Dear colleague,

When the plasma in your remote clean source is switched on at fixed feed flow, temperature and pumping speed, the pressure rises because dissociation puts more particles into the exhaust than the feed brings in. If a fraction $a$ of the feed molecules is converted, each into $m$ gas particles, the ratio of the pressures with plasma on and off is
\begin{equation}
\frac{p_{\mathrm{on}}}{p_{\mathrm{off}}}=1+a(m-1).
\label{eq:result}
\end{equation}
I derive this below, apply it to NF$_3$, and work out what a pressure reading says about $a$.

\textbf{Premises and conventions}

\begin{enumerate}
\item The feed is pure NF$_3$. It enters at $\Phi$ molecules per unit time, with the same $\Phi$ for plasma on and off.
\item Both states are steady, so the amount of each species in the reactor is constant in time.
\item Gas leaves through the pump port alone. The walls neither take up nor release gas on balance, and the chamber holds no deposit that consumes fluorine.
\item Pressure is measured at the pump port. The gas there is ideal and has the same temperature $T$ in both states. Ions and electrons have neutralised before they reach it.
\item The pumping speed $S$ is the volume of gas, at the port's own pressure and temperature, that crosses the port per unit time. It is the same for all species and for both states. A species $j$ of number density $n_j$ at the port therefore leaves at the rate
\begin{equation}
\Gamma_j=n_jS .
\label{eq:outflow}
\end{equation}
\item The fraction $a$ counts the feed molecules that do not leave as NF$_3$. A molecule that breaks up and forms again before the port counts as unconverted. The number $m$ is the mean number of gas particles that leave per converted molecule, so it need not be an integer.
\end{enumerate}

\textbf{From particle flow to pressure}

Summing (\ref{eq:outflow}) over the species gives the total density at the port, $n=\Gamma/S$, where $\Gamma=\sum_j\Gamma_j$. The ideal gas law then gives
\begin{equation}
p=nk_{\mathrm B}T=\frac{k_{\mathrm B}T}{S}\,\Gamma .
\label{eq:pressure}
\end{equation}
At fixed $T$ and $S$ the pressure is proportional to the number of particles leaving per unit time, whatever their masses.

With the plasma off no molecule is converted. In the steady state the outflow equals the feed, $\Gamma_{\mathrm{off}}=\Phi$, and
\begin{equation}
p_{\mathrm{off}}=\frac{k_{\mathrm B}T\,\Phi}{S}.
\label{eq:off}
\end{equation}

With the plasma on, unconverted molecules leave at the rate $(1-a)\Phi$, by the definition of $a$. Molecules are converted at the rate $a\Phi$, and each supplies $m$ particles to the exhaust. Since nothing accumulates, the products leave at the rate $ma\Phi$. The total is
\begin{equation}
\Gamma_{\mathrm{on}}=(1-a)\Phi+ma\Phi=\left[1+a(m-1)\right]\Phi .
\label{eq:on}
\end{equation}
Inserting this in (\ref{eq:pressure}) and dividing by (\ref{eq:off}) cancels $k_{\mathrm B}T$, $\Phi$ and $S$, and leaves (\ref{eq:result}).

The equal pumping speeds enter at a definite place. Suppose instead that species $j$ has its own speed $S_j$, that NF$_3$ has speed $S_{\mathrm A}$ in both states, and that each converted molecule yields $\nu_j$ particles of product $j$. The densities are then $(1-a)\Phi/S_{\mathrm A}$ for NF$_3$ and $\nu_ja\Phi/S_j$ for each product. Their sum, divided by the plasma-off density $\Phi/S_{\mathrm A}$, is
\begin{equation}
\frac{p_{\mathrm{on}}}{p_{\mathrm{off}}}=1-a+a\sum_j\nu_j\frac{S_{\mathrm A}}{S_j}.
\label{eq:speeds}
\end{equation}
For equal speeds the sum becomes $\sum_j\nu_j=m$, and (\ref{eq:result}) returns.

\textbf{The count for NF$_3$}

The conversion in your source is
\begin{equation}
\mathrm{NF_3}\longrightarrow \frac12\,\mathrm{N_2}+3\,\mathrm F ,
\qquad m=\frac12+3=\frac72 .
\label{eq:reaction}
\end{equation}
Half a molecule means that two converted NF$_3$ molecules share one N$_2$. With this $m$,
\begin{equation}
\frac{p_{\mathrm{on}}}{p_{\mathrm{off}}}=1+\frac52\,a .
\label{eq:nf3}
\end{equation}

Some fluorine atoms may pair up on the way to the port. Let $r$ be the fraction of the released atoms that leave bound in F$_2$, and let NF$_3$, N$_2$, F and F$_2$ be the only species at the port. Conservation of nitrogen and fluorine nuclei requires
\begin{equation}
\Gamma_{\mathrm{NF_3}}+2\Gamma_{\mathrm{N_2}}=\Phi,\qquad
3\Gamma_{\mathrm{NF_3}}+\Gamma_{\mathrm F}+2\Gamma_{\mathrm{F_2}}=3\Phi .
\label{eq:nuclei}
\end{equation}
The definitions of $a$ and $r$ add $\Gamma_{\mathrm{NF_3}}=(1-a)\Phi$ and $2\Gamma_{\mathrm{F_2}}=3ar\Phi$. The four conditions give
\begin{equation}
\Gamma_{\mathrm{N_2}}=\frac{a\Phi}{2},\qquad
\Gamma_{\mathrm F}=3a(1-r)\Phi,\qquad
\Gamma_{\mathrm{F_2}}=\frac{3ar\Phi}{2}.
\label{eq:flows}
\end{equation}
Adding the three product flows and dividing by $a\Phi$ gives $m=(7-3r)/2$, hence
\begin{equation}
\frac{p_{\mathrm{on}}}{p_{\mathrm{off}}}=1+\frac{a(5-3r)}{2}.
\label{eq:recomb}
\end{equation}
For $r=0$ this is (\ref{eq:nf3}). For $r=1$ all the fluorine leaves as F$_2$ and the ratio is $1+a$.

\textbf{What your readings tell you}

Write $\rho=p_{\mathrm{on}}/p_{\mathrm{off}}$ for the measured ratio, with $\rho>1$. Solving (\ref{eq:recomb}) for $a$ gives
\begin{equation}
a=\frac{2(\rho-1)}{5-3r}.
\label{eq:invert}
\end{equation}
The right side grows with $r$, from $2(\rho-1)/5$ at $r=0$ to $\rho-1$ at $r=1$. Since $a$ cannot exceed 1, a pressure ratio without knowledge of $r$ confines the conversion to
\begin{equation}
\frac{2(\rho-1)}{5}\le a\le \min(1,\rho-1).
\label{eq:bounds}
\end{equation}

If you also measure the composition at the port, keep the mole fraction $x$ of NF$_3$ apart from $1-a$. At equal pumping speeds $x$ is the NF$_3$ share of the outflow (\ref{eq:on}), so
\begin{equation}
x=\frac{1-a}{1+a(m-1)},\qquad
a=\frac{1-x}{1+x(m-1)} .
\label{eq:mole}
\end{equation}
The second form follows by multiplying out the first and collecting the terms in $a$. Subtracting $a$ from $1-x$ gives
\begin{equation}
(1-x)-a=\frac{a(1-a)(m-1)}{1+a(m-1)} ,
\label{eq:excess}
\end{equation}
which is positive for $0<a<1$ and $m>1$. Taking $1-x$ for the conversion would therefore overestimate it, because the products dilute the NF$_3$ that remains. The partial pressure of NF$_3$ is free of this dilution: by (\ref{eq:pressure}) its on/off ratio is $1-a$.

If a valve controller holds the pressure constant instead, (\ref{eq:pressure}) requires $S$ to change in proportion to $\Gamma$. The pumping speed must then rise by the factor $1+a(m-1)$ when the plasma is switched on.

\textbf{A numerical illustration}

Take a model source fed with 5 × 10²⁰ NF$_3$ molecules per second and pumped at 0.02 m$^3$/s, with gas at 300 K at the port. Let the conversion be $a=$ 0.9, an assumed value, and let no fluorine recombine, $r=0$, which is also an assumption. Equation (\ref{eq:off}) gives
\begin{equation}
p_{\mathrm{off}}=103.5\ \mathrm{Pa}.
\end{equation}
From (\ref{eq:nf3}) the pressure ratio is 3.25, so
\begin{equation}
p_{\mathrm{on}}=336.5\ \mathrm{Pa}.
\end{equation}
The partial pressures follow from the flows (\ref{eq:flows}) and the unconverted flow $(1-a)\Phi$:

\begin{center}
\begin{tabular}{lc}
Species & Partial pressure (Pa)\\
\hline
NF$_3$ & 10.4\\
N$_2$ & 46.6\\
F & 279.6
\end{tabular}
\end{center}

The mole fraction of NF$_3$ at the port is 0.0308, smaller than $1-a$, as (\ref{eq:excess}) requires.

Now read the same pressures without knowing $r$. The bounds (\ref{eq:bounds}) place $a$ between 0.90 and 1. The upper end corresponds to complete conversion with a fraction $r=$ 0.167 of the fluorine atoms bound in F$_2$. In this model the two pressures alone thus fix the conversion to within that interval, and a measurement of the NF$_3$ partial pressure with plasma on and off would select the value inside it.

The plot below shows the pressure ratio (\ref{eq:recomb}) against $a$ for $r=0$, $1/2$ and $1$, at fixed feed flow, temperature and pumping speed, with the ratio 3.25 of the example as a horizontal line. The line meets the curve for $r=0$ at $a=$ 0.90 and stays above the other two curves up to complete conversion, so this reading rules out those two values of $r$. For a ratio below 2, a horizontal line would cross all three curves, each at a different $a$.

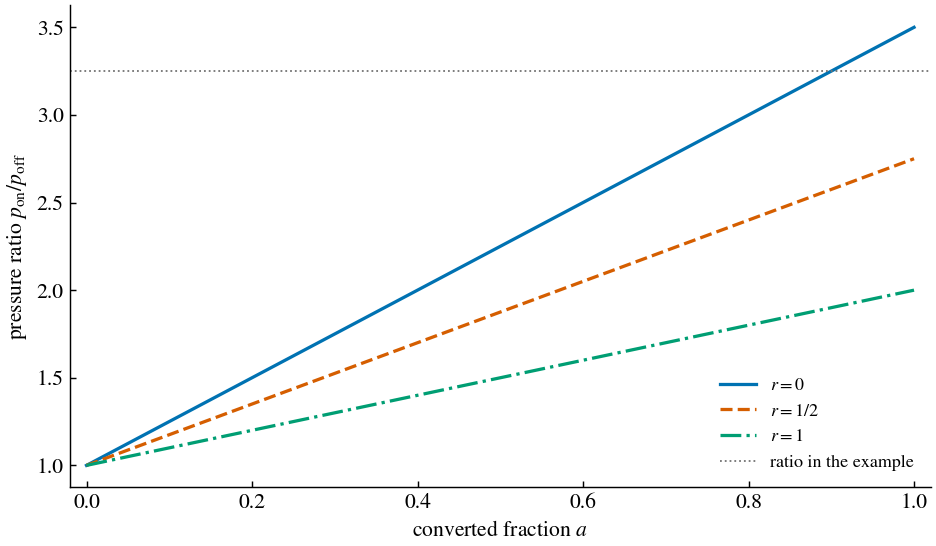

